# Mode-coupling parameters of hard spheres from relaxation data

## Problem

The normalized density correlators $\phi_q(t)$ of Brownian hard spheres at packing fraction $\eta$ are taken to obey the equations of mode-coupling theory on a finite grid of wave numbers $q$:

$$\theta_q\dot\phi_q(t)+\phi_q(t)+\int_0^t m_q(t-t')\,\dot\phi_q(t')\,dt'=0,\qquad \phi_q(0)=1. \tag{1}$$

Here $\theta_q$ is a microscopic time, and $m_q(t)=\mathcal F_q[\phi(t)]$ is a quadratic form in the correlators with coefficients smooth in $\eta$. The long-time limit $f_q$ jumps from zero to the plateau value $f_q^c$ at $\eta_c$. Let $\epsilon=(\eta-\eta_c)/\eta_c$.

The values below refer to one wave number. They are made for this exercise and rounded as data are. At $t_\beta$ the curve of $\phi_q$ against $\ln t$ has its inflection near the plateau, and at $t_\alpha$ it has fallen to $1/10$.

| State | $\eta$ | $t_\beta$ (s) | $t_\alpha$ (s) | $f_q$ |
|---|---|---|---|---|
| 1, liquid | 0.506 | 0.746 | 15.0 | 0 |
| 2, liquid | 0.515 | 30.0 | 4350 | 0 |
| 3, glass | 0.517 | – | – | 0.884 |
| 4, glass | 0.520 | – | – | 0.918 |

Each time has the relative standard error $w$ = 0.01, and each glass value of $f_q$ the absolute standard error $w_f$ = 0.001. The errors are independent, and the packing fractions carry none. Assume that the leading order in $\epsilon$ describes all four states.

(a) Derive the scaling laws near the plateau.

(b) Infer the exponent parameter $\lambda$, the exponents and $\eta_c$.

(c) Infer $f_q^c$ and the amplitude of the square-root law in the glass.

(d) Propagate the errors to first order.

## Solution

### (a) Scaling laws

Define $\tilde u(s)=s\int_0^\infty e^{-st}u(t)\,dt$. This transform leaves constants unchanged and maps $t^x$ to $\Gamma(1+x)s^{-x}$ for $x>-1$. Equation (1) becomes

$$\frac{\tilde\phi_q}{1-\tilde\phi_q}=s\theta_q+\tilde m_q. \tag{2}$$

We drop $s\theta_q$ for slow motion and check this below. Put $\phi_q=f_q^c+(1-f_q^c)^2y_q$ with $y_q$ of order $|\epsilon|^{1/2}$. The zeroth order cancels because $f_q^c/(1-f_q^c)=\mathcal F_q[f^c]$ at $\eta_c$. Through order $\epsilon$ there remains

$$\tilde y_q+(1-f_q^c)\tilde y_q^{\,2}=\epsilon\,\partial_\epsilon\mathcal F_q+\sum_kM_{qk}\tilde y_k+\sum_{k,p}N_{qkp}\widetilde{y_ky_p},$$

where $M$ and $N$ are the linear and quadratic Taylor coefficients of $\mathcal F_q$ in $y$ at the transition.

We take the transition to be a fold: $M$ has a simple eigenvalue 1 with positive right and left eigenvectors $e$ and $\hat e$. They are normalized by $\sum_q\hat e_qe_q=\sum_q\hat e_q(1-f_q^c)e_q^2=1$. Order $|\epsilon|^{1/2}$ requires $y_q=e_qG(t)$, so

$$\phi_q(t)=f_q^c+h_qG(t),\qquad h_q=(1-f_q^c)^2e_q.$$

Projecting order $\epsilon$ on $\hat e$ removes the linear terms and leaves

$$\tilde G^{\,2}=\sigma+\lambda\,\widetilde{G^2}, \tag{3}$$

with $\sigma=C\epsilon$, $C=\sum_q\hat e_q\partial_\epsilon\mathcal F_q$ and $\lambda=\sum_{q,k,p}\hat e_qN_{qkp}e_ke_p$. We assume $C>0$ and $1/2<\lambda<1$.

**Glass.** A constant solves (3) if $(1-\lambda)G^2=\sigma$, which requires $\sigma\ge0$. On the branch that rises with $\eta$,

$$f_q=f_q^c+h_q\sqrt{\frac{\sigma}{1-\lambda}}. \tag{4}$$

**Power laws.** Where $G^2\gg|\sigma|$, a power $G\propto t^x$ with $x>-1/2$ solves (3) if

$$\Lambda(x)\equiv\frac{\Gamma(1+x)^2}{\Gamma(1+2x)}=\lambda.$$

The digamma function $\psi$ increases for positive arguments, and $d\ln\Lambda/dx=2[\psi(1+x)-\psi(1+2x)]$. Hence $\Lambda$ rises from 0 at $x=-1/2$ to 1 at $x=0$ and then falls, reaching $1/2$ at $x=1$. There are two roots, $x=-a$ and $x=b$, with $0<a<1/2$ and $0<b<1$:

$$\frac{\Gamma(1-a)^2}{\Gamma(1-2a)}=\frac{\Gamma(1+b)^2}{\Gamma(1+2b)}=\lambda. \tag{5}$$

**Time scales.** The substitution $G=|\sigma|^{1/2}g_\pm(\hat t)$ with $\hat t=t/t_\sigma$ turns $\sigma$ in (3) into its sign $\pm1$. We take the solutions that start as $g_\pm\simeq\hat t^{-a}$. Matching to the critical decay $G=(t_0/t)^a$, with $t_0$ independent of $\sigma$, gives

$$t_\sigma=t_0|\sigma|^{-1/(2a)}. \tag{6}$$

At $s\sim1/t_\sigma$ the dropped term $s\theta_q$ is of order $|\sigma|^{1/(2a)}$. It vanishes faster than $\sigma$ because $a<1/2$.

For $\sigma<0$ no constant solves (3), and we take the decay to continue along the second power law, $g_-\simeq-B\hat t^{\,b}$ with $B>0$. This is the von Schweidler law $G\simeq-B(t/\tau_\alpha)^b$, with

$$\tau_\alpha=t_\sigma|\sigma|^{-1/(2b)}=t_0|\sigma|^{-\gamma},\qquad\gamma=\frac1{2a}+\frac1{2b}. \tag{7}$$

As a function of $\ln\hat t$, $g_-$ is convex early and concave late. Its inflection lies at a value of $\hat t$ independent of $\sigma$, so $t_\beta\propto t_\sigma$. Without $s\theta_q$, equation (2) is invariant under a rescaling of time. The final decay, taken to be fixed by its von Schweidler onset, is then a function of $t/\tau_\alpha$ as $\sigma\to0^-$, so $t_\alpha\propto\tau_\alpha$.

### (b) Exponents and transition point

Ratios between states 1 and 2 eliminate the unknown prefactors. Define

$$X=\ln\frac{t_{\beta,2}}{t_{\beta,1}},\qquad Y=\ln\frac{t_{\alpha,2}}{t_{\alpha,1}},\qquad L=\ln\frac{\eta_c-\eta_1}{\eta_c-\eta_2}.$$

Equations (6) and (7) give $X=L/(2a)$ and $Y=\gamma L$. Their quotient is free of $\eta_c$:

$$r\equiv\frac ab=\frac YX-1.$$

The data yield $X$ = 3.694, $Y$ = 5.670 and $r$ = 0.5348. Equation (5) becomes $\Lambda(-rb)=\Lambda(b)$, which has the numerical root $b$ = 0.583. Then $a=rb$ = 0.312, $\lambda=\Lambda(b)$ = 0.735 and $\gamma$ = 2.46. This $\lambda$ lies in the assumed interval.

With $L=2aX$ = 2.302, the definition of $L$ gives

$$\eta_c=\eta_2+\frac{\eta_2-\eta_1}{e^L-1}.$$

The result, $\eta_c$ = 0.5160, lies between states 2 and 3, as the table requires.

The relaxation times $t_\beta$ and $t_\alpha$ from (6) and (7) are plotted against $\eta_c-\eta$ on logarithmic axes, for $\lambda$ = 0.735 and $\eta_c$ = 0.5160, with the prefactors fixed by state 1. They fall on straight lines with slopes $-1/(2a)$ = -1.60 and $-\gamma$ = -2.46, so the two time scales separate as the transition is approached: $t_\alpha/t_\beta$ grows from 20.1 in state 1 to 145 in state 2. The lines pass through the data by construction, since the four times determine $\lambda$, $\eta_c$ and the two prefactors.

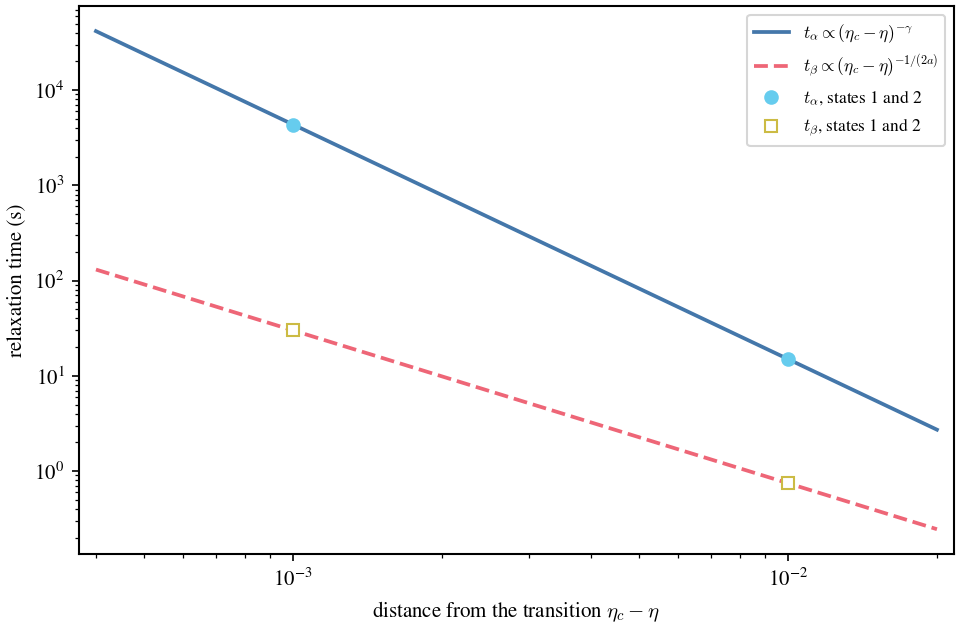

### (c) Plateau and amplitude

Write $f_3,f_4$ for the glass data and $z_j=\sqrt{\eta_j-\eta_c}$. Equation (4) reads $f_j=f_q^c+Kz_j$, so

$$K=\frac{f_4-f_3}{z_4-z_3},\qquad f_q^c=f_3-Kz_3,\qquad H\equiv h_q\sqrt C=K\sqrt{(1-\lambda)\eta_c}.$$

This gives $K$ = 1.08, $f_q^c$ = 0.850 and $H$ = 0.40. Since $h_q$ and $C$ enter (4) through the product $H$, these data do not separate them.

### (d) Errors

Let $\delta$ denote a small change, $\Delta$ a standard error and a prime $d/d\lambda$. Differentiating the logarithm of (5) gives

$$a'=\frac1{2\lambda[\psi(1-2a)-\psi(1-a)]},\qquad b'=\frac1{2\lambda[\psi(1+b)-\psi(1+2b)]},$$

$$r'=r\left(\frac{a'}a-\frac{b'}b\right),\qquad\gamma'=-\frac{a'}{2a^2}-\frac{b'}{2b^2}.$$

The values are $a'$ = −0.458, $b'$ = −1.65, $r'$ = 0.725 and $\gamma'$ = 4.78. Because $r'\neq0$, the inversion in (b) is locally unique.

**Liquid data.** From $\delta r=[\delta Y-(1+r)\delta X]/X$ follows

$$\delta\lambda=\lambda_X\delta X+\lambda_Y\delta Y,\qquad\lambda_X=-\frac{1+r}{Xr'},\qquad\lambda_Y=\frac1{Xr'}.$$

Next, $\delta L=2a\,\delta X+2Xa'\delta\lambda$ and $\delta\eta_c=-P\,\delta L$, where $P=(\eta_2-\eta_1)e^L/(e^L-1)^2$. Therefore

$$\delta\eta_c=\eta_X\delta X+\eta_Y\delta Y,\qquad\eta_X=-2P(a+Xa'\lambda_X),\qquad\eta_Y=-2PXa'\lambda_Y.$$

The errors of $X$ and $Y$ are independent, each with variance $2w^2$. The variances and the covariance $V$ of $\lambda$ and $\eta_c$ are thus

$$(\Delta\lambda)^2=2w^2(\lambda_X^2+\lambda_Y^2),\qquad(\Delta\eta_c)^2=2w^2(\eta_X^2+\eta_Y^2),$$

$$V=2w^2(\lambda_X\eta_X+\lambda_Y\eta_Y).$$

The errors of the exponents are $|a'|\Delta\lambda$, $|b'|\Delta\lambda$ and $|\gamma'|\Delta\lambda$.

**Glass data.** With $\delta z_j=-\delta\eta_c/(2z_j)$, the formulas of (c) give

$$\delta f_q^c=\frac{z_4\,\delta f_3-z_3\,\delta f_4}{z_4-z_3}+\frac{K(z_3+z_4)}{2z_3z_4}\,\delta\eta_c,$$

$$\frac{\delta H}H=\frac{\delta f_4-\delta f_3}{f_4-f_3}+c_1\delta\eta_c+c_2\delta\lambda,$$

where $c_1=1/(2\eta_c)-1/(2z_3z_4)$ and $c_2=-1/[2(1-\lambda)]$. The three contributions to $\delta f_q^c$ are independent and add in quadrature. For $H$ the covariance enters:

$$\left(\frac{\Delta H}H\right)^2=\frac{2w_f^2}{(f_4-f_3)^2}+c_1^2(\Delta\eta_c)^2+c_2^2(\Delta\lambda)^2+2c_1c_2V.$$

**Inferred parameters of the model**

| Quantity | Value | Standard error |
|---|---|---|
| $\lambda$ | 0.735 | 0.010 |
| $a$ | 0.312 | 0.004 |
| $b$ | 0.583 | 0.016 |
| $\gamma$ | 2.46 | 0.05 |
| $\eta_c$ | 0.516000 | 0.000045 |
| $f_q^c$ | 0.8500 | 0.0025 |
| $h_q\sqrt C$ | 0.397 | 0.020 |

The correlation coefficient $V/(\Delta\lambda\,\Delta\eta_c)$ is 0.993, so an overestimate of $\lambda$ tends to come with an overestimate of $\eta_c$. If $\lambda$ were known beforehand, $X$ would determine $\eta_c$ with the error $2\sqrt2\,aPw$. The error of $\eta_c$ found above, with $\lambda$ inferred, exceeds this error from $X$ alone by a factor of 4.6.